# Becke's 1988 correlation functional from model holes

**Student:** You write the correlation energy as an integral over a logarithm. I don't see where a logarithm enters a theory of electron repulsion.

**Lecturer:** From switching the repulsion on. Use Hartree atomic units. Let the interaction be $\lambda/s$, with $s$ the distance between two electrons and $0\le\lambda\le1$, and hold the spin densities $n_\sigma(\mathbf r)$ fixed for all $\lambda$. At $\lambda=0$ the state is a single determinant of real orbitals $\psi_{i\sigma}$.

Take an electron of spin $\sigma$ at $\mathbf r$. Let $P_\lambda^{\sigma\sigma'}(s)$ be the density of other electrons of spin $\sigma'$ at distance $s$, averaged over directions. The correlation hole is $h_\lambda=P_\lambda-P_0$, and the adiabatic connection gives

$$E_c=\frac12\sum_{\sigma\sigma'}\int d^3r\,n_\sigma(\mathbf r)\int_0^1 d\lambda\int_0^\infty 4\pi s\,h_\lambda^{\sigma\sigma'}(\mathbf r,s)\,ds .$$

The number of other electrons of each spin doesn't depend on $\lambda$, so

$$\int_0^\infty 4\pi s^2h_\lambda^{\sigma\sigma'}ds=0 .$$

**Student:** That fixes one integral of the hole. It says nothing about small $s$.

**Lecturer:** The cusp condition does. For two electrons the relative motion has reduced mass $1/2$, so near $s=0$ the singular part of the Schrödinger equation is that of $-\nabla_s^2+\lambda/s$. Insert the radial function $s^l(1+as)$. The terms in $s^{l-1}$ give

$$-a\left[(l+1)(l+2)-l(l+1)\right]+\lambda=0\quad\Rightarrow\quad a=\frac{\lambda}{2(l+1)} .$$

Opposite spins can meet with $l=0$. Parallel spins need odd $l$, so they start at $l=1$. Squaring, and dropping terms odd in the direction of $\mathbf s$ because they average to zero, we get

$$P_\lambda^{\alpha\beta}\propto 1+\lambda s+\dots,\qquad P_\lambda^{\sigma\sigma}\propto s^2\left(1+\tfrac{\lambda}{2}s+\dots\right).$$

## Opposite spins

**Student:** Infinitely many holes satisfy those two conditions.

**Lecturer:** Yes, so the shape is a premise. Choose

$$h_\lambda^{\alpha\beta}=A\,(s-z)\,F(\gamma s),\qquad F(x)=(1+x)e^{-x}.$$

Here $F(0)=1$ and $F'(0)=0$. The correlation length $z>0$ is where the hole changes sign, and I take it to be independent of $\lambda$. Away from nuclei, $P_0^{\alpha\beta}=n_\beta+O(s^2)$, so

$$P_\lambda^{\alpha\beta}=(n_\beta-Az)+As+O(s^2).$$

The cusp condition demands that the slope be $\lambda$ times the value at $s=0$:

$$A=\lambda(n_\beta-Az)\quad\Rightarrow\quad A=\frac{\lambda n_\beta}{1+\lambda z}.$$

The depth at contact is $Az=n_\beta\,\lambda z/(1+\lambda z)$.

**Student:** Could that depth exceed the density and make $P_\lambda$ negative at contact?

**Lecturer:** No. The value left at contact is $n_\beta/(1+\lambda z)$, which is positive.

Now fix $\gamma$. Define the moments

$$M_k=\int_0^\infty x^kF(x)\,dx=k!+(k+1)! .$$

Zero normalisation requires $M_3/\gamma^4=zM_2/\gamma^3$, hence $\gamma=M_3/(M_2z)$. The Coulomb integral is then

$$\int_0^\infty4\pi s\,h_\lambda^{\alpha\beta}ds=4\pi A\left(\frac{M_2}{\gamma^3}-\frac{zM_1}{\gamma^2}\right)=-C_{\alpha\beta}\,A z^3,$$

$$C_{\alpha\beta}=4\pi\left(\frac{M_1M_2^2}{M_3^2}-\frac{M_2^4}{M_3^3}\right)=0.7745.$$

**Student:** And the logarithm?

**Lecturer:** It comes from the $\lambda$ in the denominator of $A$. Write $\lambda/(1+\lambda z)=\frac1z\left[1-1/(1+\lambda z)\right]$ and integrate:

$$\int_0^1\frac{\lambda\,d\lambda}{1+\lambda z}=\frac1z\left[1-\frac{\ln(1+z)}{z}\right].$$

The sum over spins contains $\alpha\beta$ and $\beta\alpha$. With the same $z$ for both they are equal, which cancels the factor $1/2$. Therefore

$$E_c^{\alpha\beta}=-C_{\alpha\beta}\int n_\alpha n_\beta\,z_{\alpha\beta}^2\left[1-\frac{\ln(1+z_{\alpha\beta})}{z_{\alpha\beta}}\right]d^3r .$$

Density is removed at distances below $z$ and reappears beyond it, with equal areas below and above zero, and the displaced amount grows more slowly than $\lambda$. The curves show the opposite-spin hole weighted by $4\pi s^2$ and divided by $n_\beta$, for three values of $\lambda$ at fixed $z=1$ bohr.

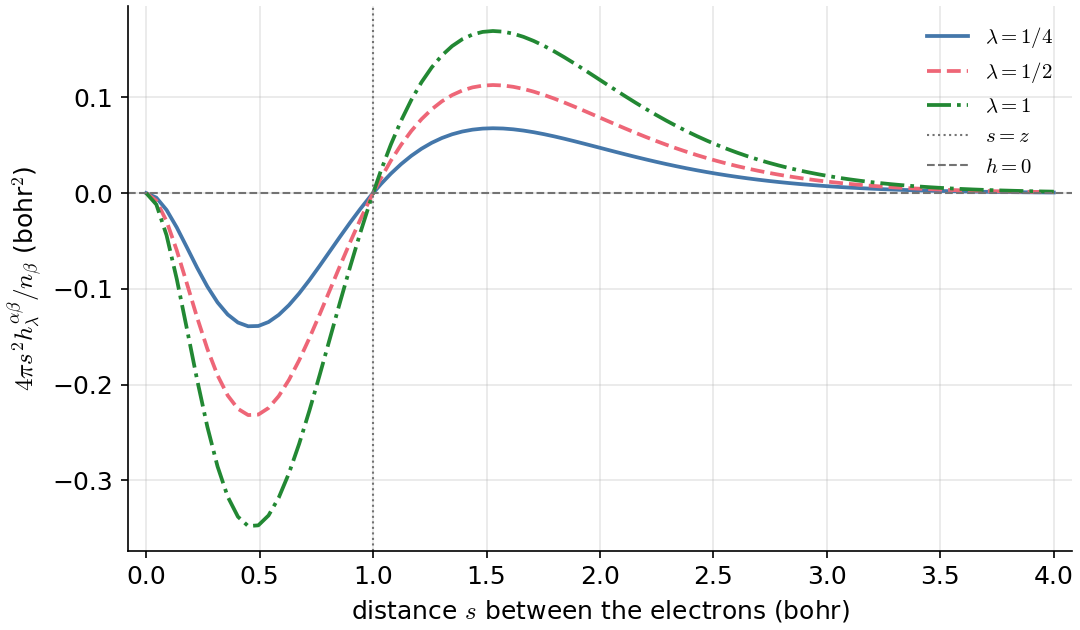

## Parallel spins

**Student:** Why not reuse the same hole with $n_\sigma$ in place of $n_\beta$?

**Lecturer:** Because the Pauli principle already empties the contact point at $\lambda=0$. For a determinant,

$$P_0^{\sigma\sigma}=\frac{1}{2n_\sigma}\sum_{ij}\left\langle\left[\psi_i(\mathbf r)\psi_j(\mathbf r+\mathbf s)-\psi_j(\mathbf r)\psi_i(\mathbf r+\mathbf s)\right]^2\right\rangle ,$$

where the brackets average over directions. To first order in $\mathbf s$ the square bracket is $\mathbf s\cdot(\psi_i\nabla\psi_j-\psi_j\nabla\psi_i)$. Since $\langle(\mathbf s\cdot\mathbf v)^2\rangle=s^2v^2/3$ and $\sum_i\psi_i\nabla\psi_i=\nabla n_\sigma/2$,

$$P_0^{\sigma\sigma}=\frac{D_\sigma}{3}s^2+O(s^4),\qquad D_\sigma=\sum_i|\nabla\psi_{i\sigma}|^2-\frac{|\nabla n_\sigma|^2}{4n_\sigma}.$$

Give the hole the same leading power:

$$h_\lambda^{\sigma\sigma}=B\,s^2(s-z)F(\gamma's).$$

The $s^2$ coefficient of $P_\lambda^{\sigma\sigma}$ is $D_\sigma/3-Bz$, and the $s^3$ coefficient is $B$. The parallel cusp condition gives

$$B=\frac{\lambda}{2}\left(\frac{D_\sigma}{3}-Bz\right)\quad\Rightarrow\quad B=\frac{\lambda D_\sigma}{6(1+\lambda z/2)}.$$

**Student:** So $z/2$ replaces $z$ in the denominator because the cusp is half as steep.

**Lecturer:** Exactly. Zero normalisation now gives $\gamma'=M_5/(M_4z)$, and

$$\int_0^\infty4\pi s\,h_\lambda^{\sigma\sigma}ds=4\pi Bz^5\left(\frac{M_4^6}{M_5^5}-\frac{M_3M_4^4}{M_5^4}\right).$$

The coupling integral follows from the earlier one with $z\to z/2$:

$$\int_0^1\frac{\lambda\,d\lambda}{1+\lambda z/2}=\frac2z\left[1-\frac2z\ln\left(1+\frac z2\right)\right].$$

The factor $1/2$ in $E_c$ survives here, since each parallel pair of spin labels occurs once in the sum. The numerical factors combine as $\frac12\cdot4\pi\cdot\frac16\cdot2=2\pi/3$, so

$$E_c^{\sigma\sigma}=-C_{\sigma\sigma}\int n_\sigma D_\sigma z_{\sigma\sigma}^4\left[1-\frac{2}{z_{\sigma\sigma}}\ln\left(1+\frac{z_{\sigma\sigma}}2\right)\right]d^3r,$$

$$C_{\sigma\sigma}=\frac{2\pi}{3}\left(\frac{M_3M_4^4}{M_5^4}-\frac{M_4^6}{M_5^5}\right)=0.009612.$$

**Student:** The functional is quoted with 0.8 and 0.01. Those aren't your coefficients.

**Lecturer:** They are mine rounded to one and two decimals. The coefficients depend on the choice of $F$ through the moments $M_k$. With the rounded values,

$$E_c^{\alpha\beta}=-0.8\int n_\alpha n_\beta z_{\alpha\beta}^2\left[1-\frac{\ln(1+z_{\alpha\beta})}{z_{\alpha\beta}}\right]d^3r,$$

$$E_c^{\sigma\sigma}=-0.01\int n_\sigma D_\sigma z_{\sigma\sigma}^4\left[1-\frac2{z_{\sigma\sigma}}\ln\left(1+\frac{z_{\sigma\sigma}}2\right)\right]d^3r .$$

The total is $E_c=E_c^{\alpha\beta}+E_c^{\alpha\alpha}+E_c^{\beta\beta}$.

## A model H₂ molecule

**Student:** You still haven't told me $z$. Without it I can't compute anything.

**Lecturer:** It needs one more premise. Let $U_\sigma(\mathbf r)$ be the Coulomb potential of the exchange hole at its reference electron. Its inverse magnitude is a length, and I set

$$z_{\alpha\beta}=c\left(\frac1{|U_\alpha|}+\frac1{|U_\beta|}\right),$$

with an assumed $c=0.63$.

For H₂, assume an equilibrium bond length $R=1.4$ bohr. Put both electrons in one orbital, the normalised sum of two equal Gaussians $e^{-ar^2}$ centred on the nuclei, with an assumed $a=0.4$ bohr$^{-2}$.

**Student:** Then each spin has a single orbital. Doesn't $D_\sigma$ vanish?

**Lecturer:** It does: $n_\sigma=\psi^2$ gives $|\nabla n_\sigma|^2/(4n_\sigma)=|\nabla\psi|^2$. Both parallel terms are zero, so an electron doesn't correlate with itself.

For the opposite-spin term, let $r_A$, $r_B$ and $r_M$ be the distances from the two nuclei and the bond midpoint. The product of the two Gaussians is a Gaussian at the midpoint, and their overlap is $S=e^{-aR^2/2}$. Hence $n_\alpha=n_\beta=n$ with

$$n=\left(\frac{2a}{\pi}\right)^{3/2}\frac{e^{-2ar_A^2}+e^{-2ar_B^2}+2Se^{-2ar_M^2}}{2(1+S)} .$$

The exchange hole of a single orbital is $-n(\mathbf r')$. A normalised Gaussian charge with exponent $2a$ has the potential $w(r)=\operatorname{erf}(\sqrt{2a}\,r)/r$, so

$$|U_\sigma|=\frac{w(r_A)+w(r_B)+2S\,w(r_M)}{2(1+S)},\qquad z_{\alpha\beta}=\frac{2c}{|U_\sigma|}.$$

**Student:** So one integral over space remains.

**Lecturer:** And numerical integration of the formula with the rounded coefficient gives

$$E_c=E_c^{\alpha\beta}=−0.0364\ \text{hartree},$$

or −0.990 eV, for this model molecule at its assumed bond length.